# Stress shifts of a vibronic band and of its zero-phonon line

An absorption band runs from a nondegenerate orbital state $|g\rangle$ to an orbital doublet of a trigonal ($C_{3v}$) centre. The trigonal axis is $z$, and $xz$ is a mirror plane. The following conventions hold throughout.

- $|a\rangle$ is the electronic state of the doublet reached with light polarised along the unit vector $a$ in the $xy$ plane: $D_a|g\rangle=\mu|a\rangle$. The number $\mu$ depends neither on the nuclear coordinates nor on the perturbation (Condon approximation). For $a=(\cos\theta,\sin\theta)$, $|a\rangle=\cos\theta\,|x\rangle+\sin\theta\,|y\rangle$.
- $\sigma_z=|x\rangle\langle x|-|y\rangle\langle y|$ and $\sigma_x=|x\rangle\langle y|+|y\rangle\langle x|$.
- The perturbation in the doublet is $W=u+v\sigma_z+v'\sigma_x$, with real $u,v,v'$ that do not depend on the nuclear coordinates. A constant shift of $|g\rangle$ is subtracted from $u$, so that $W$ describes changes of transition energies.
- The line-shape function $I_a(E)$ is the absorption coefficient divided by the photon energy $E$ and normalised to unit area.
- Spin terms and mixing with other electronic states are left out of the model.

## Problem 1. The centroid of the whole band

Let $H_g$ be the vibrational Hamiltonian of the ground state, with eigenstates $|i\rangle$, energies $E_i$ and thermal populations $p_i$. Let $H_e$ be the Hamiltonian of the doublet with any vibronic coupling. Find the change of the first moment of $I_a$ when $W$ is added to $H_e$.

**Solution.** With $|f\rangle$ the vibronic eigenstates of $H_e+W$ and $E_f$ their energies,

$$I_a(E)=\sum_{i,f}p_i\,|\langle f|a,i\rangle|^2\,\delta(E-E_f+E_i).$$

The states $|f\rangle$ form a complete set in the doublet space, so the area is $\sum_i p_i=1$. The first moment is

$$M_a=\sum_{i,f}p_i\,(E_f-E_i)\,|\langle f|a,i\rangle|^2 .$$

The sum over $f$ contains the spectral decomposition $\sum_f|f\rangle E_f\langle f|=H_e+W$. Hence

$$M_a=\sum_i p_i\left[\langle a,i|H_e|a,i\rangle+\langle a|W|a\rangle-E_i\right].$$

$W$ does not act on the nuclei, so $\langle a,i|W|a,i\rangle=\langle a|W|a\rangle$ for every $i$. The populations $p_i$ are unchanged, because a constant shift of the ground state leaves them the same. Therefore

$$\boxed{\;\delta M_a=\langle a|W|a\rangle=u+v\cos2\theta+v'\sin2\theta\;}$$

No expansion in $W$ was made, and no property of the vibronic coupling in $H_e$ was used. The sum runs over all final states, so the moment belongs to the zero-phonon line and the sideband together.

## Problem 2. The zero-phonon line

Let the lowest vibronic level of $H_e$ be a doublet $\Phi_x,\Phi_y$ of type $E$ at energy $E_0$. Absorption starts from the totally symmetric vibrational ground state $|0\rangle$. Find the shift of the zero-phonon line in polarisation $a$ to first order in $W$.

**Solution.** In first order, $W$ acts through its matrix within the vibronic doublet.

The constant $u$ keeps its value, since $\langle\Phi_b|u|\Phi_{b'}\rangle=u\,\delta_{bb'}$. The operators $(\sigma_z,\sigma_x)$ form a pair of type $E$. The product $E\otimes E=A_1+A_2+E$ contains $E$ once. By the Wigner–Eckart theorem, the matrices of this pair in the basis $\Phi_x,\Phi_y$ are therefore the electronic matrices times one common factor $q$:

$$q=\langle\Phi_x|\sigma_z|\Phi_x\rangle .$$

This is the Ham factor for perturbations of type $E$. The matrix of $W$ in the vibronic doublet is

$$W_{\rm eff}=u+q\,(v\sigma_z+v'\sigma_x).$$

The pair $|x,0\rangle,|y,0\rangle$ is also of type $E$. By Schur's lemma, $\langle\Phi_b|a,0\rangle=\sqrt f\,\langle b|a\rangle$, where $f$ is the fraction of the band area in the zero-phonon line; take $f\neq0$. If $W$ splits the line into components with shifts $\delta_n$ and areas $f_n$, their centroid moves by $\sum_n f_n\delta_n/\sum_n f_n$. Since $\delta_n$ is already of first order, the areas are needed in zeroth order. They are $f$ times the squared components of $a$ along the eigenvectors of $W_{\rm eff}$. The centroid shift is thus

$$\boxed{\;\delta Z_a=\langle a|W_{\rm eff}|a\rangle=u+q\left(v\cos2\theta+v'\sin2\theta\right)\;}$$

The factor $q$ multiplies the traceless part of $W$, while the part $u$ enters with factor 1. For two perpendicular polarisations $a$ and $a_\perp$ the part $u$ cancels, and

$$q=\frac{\delta Z_a-\delta Z_{a_\perp}}{\delta M_a-\delta M_{a_\perp}}$$

whenever the denominator is nonzero.

## Problem 3. The Ham factor for linear coupling

Let one pair of modes with energy $\hbar\omega$ couple linearly to the doublet. With $H_g=\hbar\omega(n_1+n_2+1)$ and vertical energy $E_v$, set $H_e=H_g+E_v+\hbar\omega k(q_1\sigma_z+q_2\sigma_x)$, where $q_j=(b_j+b_j^\dagger)/\sqrt2$ and $k>0$. Reduce the calculation of $q$ and $f$ to a tridiagonal matrix.

**Solution.** Measure energies from $E_v+\hbar\omega$ in units of $\hbar\omega$:

$$h=n_1+n_2+k(q_1\sigma_z+q_2\sigma_x).$$

Introduce $|\pm\rangle=(|x\rangle\pm i|y\rangle)/\sqrt2$ and $b_\pm^\dagger=(b_1^\dagger\pm i b_2^\dagger)/\sqrt2$. Direct substitution gives $\sigma_z|\pm\rangle=|\mp\rangle$ and $\sigma_x|\pm\rangle=\pm i|\mp\rangle$, so

$$q_1\sigma_z+q_2\sigma_x=(b_-+b_+^\dagger)\,|-\rangle\langle+|+(b_++b_-^\dagger)\,|+\rangle\langle-| .$$

Write $|n_+,n_-;\pm\rangle$ for the product states. Starting from $|0,0;+\rangle$, repeated action of $h$ leads along one chain:

$$|s=2m\rangle=|m,m;+\rangle,\qquad |s=2m+1\rangle=|m+1,m;-\rangle .$$

The matrix elements are

$$h_{ss}=s,\qquad h_{s,s+1}=h_{s+1,s}=k\sqrt{\lfloor s/2\rfloor+1}.$$

Let $\Phi_+=\sum_s c_s|s\rangle$ be the lowest normalised eigenvector, with real $c_s$ and eigenvalue $\varepsilon_0$. Exchanging all plus and minus labels gives a second chain with the same matrix, and its lowest eigenvector is $\Phi_-$.

The operator $\sigma_z$ turns $|m,m;+\rangle$ into $|m,m;-\rangle$, which is a member of the second chain with the coefficient $c_{2m}$. It turns $|m+1,m;-\rangle$ into $|m+1,m;+\rangle$, which does not occur in the second chain. Thus $\langle\Phi_-|\sigma_z|\Phi_+\rangle=\sum_m c_{2m}^2$, and the diagonal elements $\langle\Phi_\pm|\sigma_z|\Phi_\pm\rangle$ vanish. With $\Phi_x=(\Phi_++\Phi_-)/\sqrt2$,

$$\boxed{\;q=\sum_{m\ge0}c_{2m}^2,\qquad f=c_0^2\;}$$

The second formula follows from $|x,0\rangle=(|0,0;+\rangle+|0,0;-\rangle)/\sqrt2$.

The factor is below 1 for every $k>0$. The first two chain states alone give a variational energy $(1-\sqrt{1+4k^2})/2<0$, so $\varepsilon_0<0$. The coefficient $c_0$ is nonzero, because $c_0=0$ would make all later coefficients vanish in turn. The first row of the eigenvalue equation, $kc_1=\varepsilon_0c_0$, then gives $c_1\neq0$. Hence $q=1-\sum_m c_{2m+1}^2<1$.

For small $k$, first-order perturbation theory gives $c_1=-k$, and so $q=1-k^2+O(k^4)$.

For an assumed coupling $k=$ 0.9, the tridiagonal matrix gives $\varepsilon_0=$ −0.641, $q=$ 0.677 and $f=$ 0.620. Diagonalising $h$ in the product basis of both modes gives the same lowest eigenvalue, twice, so the two chains contain the lowest vibronic doublet.

How do the Ham factor and the area fraction of the zero-phonon line change with the coupling? The plot shows $q$ and $f$ from the tridiagonal matrix against $k$, the only parameter of $h$, with a vertical line at the assumed $k=$ 0.9. Both fall from 1 as the coupling grows, but $q$ levels off towards the right of the plot, while $f$ continues to decrease.

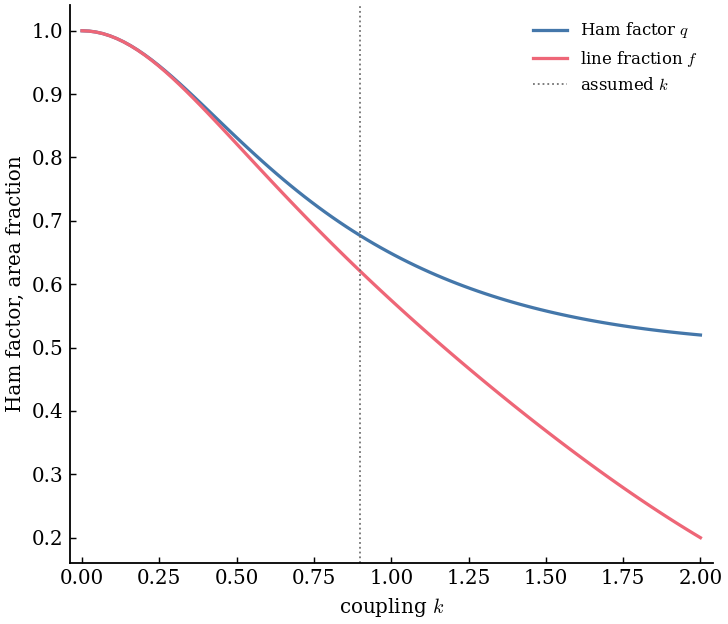

## Problem 4. The shift of the sideband alone

Let $Z_a$ and $S_a$ be the centroids of the zero-phonon line and of the sideband, and $f_a$ the area fraction of the line. Express the first-order shift of $S_a$ through the shifts found above.

**Solution.** The first moment of the normalised band is the weighted mean

$$M_a=f_aZ_a+(1-f_a)S_a .$$

Its first-order variation is

$$\delta M_a=f\,\delta Z_a+(1-f)\,\delta S_a-(S-Z)\,\delta f_a ,$$

where symbols without an index are values at $W=0$. Solving for the sideband gives

$$\boxed{\;\delta S_a=\frac{\delta M_a-f\,\delta Z_a+(S-Z)\,\delta f_a}{1-f}\;}$$

The last term describes area exchanged between line and sideband. The unquenched shift $\langle a|W|a\rangle$ is therefore obtained from the weighted mean of both parts, with the areas $f_a$ determined at the same stress as the centroids.

## Problem 5. Uniaxial stress on the 637 nm line and sideband of the NV centre

Model the nitrogen–vacancy (NV) centre in diamond by the centre of Problem 3, with its zero-phonon line at the given vacuum wavelength of 637 nm. Take an assumed mode energy $\hbar\omega=$ 60 meV and the coupling $k=$ 0.9 assumed above. A uniaxial stress $P$ acts along $x$, and the light travels along $z$. Find the shifts for the polarisations $x$ and $y$, and recover $q$ from them. The vibrations start in their ground state.

**Solution.**

*Form of the perturbation.* The stress is unchanged by the reflection $y\to-y$. The states $|x\rangle$ and $|y\rangle$ have opposite parity under this reflection, so the stress has no matrix element between them. To first order in $P$,

$$W=P(A+B\sigma_z)=u+v\sigma_z,\qquad u=AP,\quad v=BP .$$

The stress may also move the ground-state minimum along $q_1$ by an amount $d$. Measuring $q_1$ from the new minimum adds $\hbar\omega k\,d\,\sigma_z$ to the electronic part of $H_e$. This term is included in $v$. The mode energy and $k$ are taken as independent of stress.

*Shifts.* Problems 1 and 2 give, with $\theta=0$ for $x$ and $\theta=\pi/2$ for $y$,

$$\delta M_{x,y}=u\pm v,\qquad \delta Z_{x,y}=u\pm qv .$$

For the applied stress let the assumed energies be $u=$ 2 meV and $v=$ 1.5 meV. The table lists the shifts in meV. Its last two columns come from diagonalising $h+W/\hbar\omega$ at this stress; the sideband centroid follows from the weighted mean of Problem 4.

| Polarisation | Whole band | Line, first order | Line, diagonalised | Sideband alone |
|---|---|---|---|---|
| $x$ | 3.50 | 3.01 | 3.00 | 2.68 |
| $y$ | 0.500 | 0.985 | 0.969 | 1.19 |

*Wavelengths.* The unstressed line lies at $hc/\lambda=$ 1.946 eV. The centroid of the unstressed band lies at $E_v=hc/\lambda-\varepsilon_0\hbar\omega=$ 1.985 eV. The first-order shifts change the wavelength of the line by −0.985 nm in polarisation $x$ and by −0.322 nm in polarisation $y$.

*Recovering the Ham factor.* The ratio of line shift to band shift in a single polarisation is

$$\frac{\delta Z_x}{\delta M_x}=\frac{u+qv}{u+v},\qquad \frac{\delta Z_y}{\delta M_y}=\frac{u-qv}{u-v},$$

that is, 0.861 and 1.97 here. Neither equals $q$, because both contain the unquenched part $u$. The difference between the polarisations removes it:

$$\boxed{\;q=\frac{\delta Z_x-\delta Z_y}{\delta M_x-\delta M_y}=\frac{\delta Z_x-\delta Z_y}{2v}\;}$$

The diagonalised line shifts inserted in this formula give 0.676, against $q=$ 0.677 from the unstressed vibronic doublet. The two values agree to better than 1 %.

The stress splitting of the band centroids thus measures the unquenched coefficient $B=(\delta M_x-\delta M_y)/(2P)$, which includes the effect of the displaced ground-state minimum, and the splitting of the zero-phonon line measures $qB$. These numerical values belong to the model with its assumed parameters. The moment relation rests on the Condon approximation and on a $W$ that does not depend on the nuclear coordinates; the line relation further requires $W$ to be small enough for first-order perturbation theory in the lowest vibronic doublet.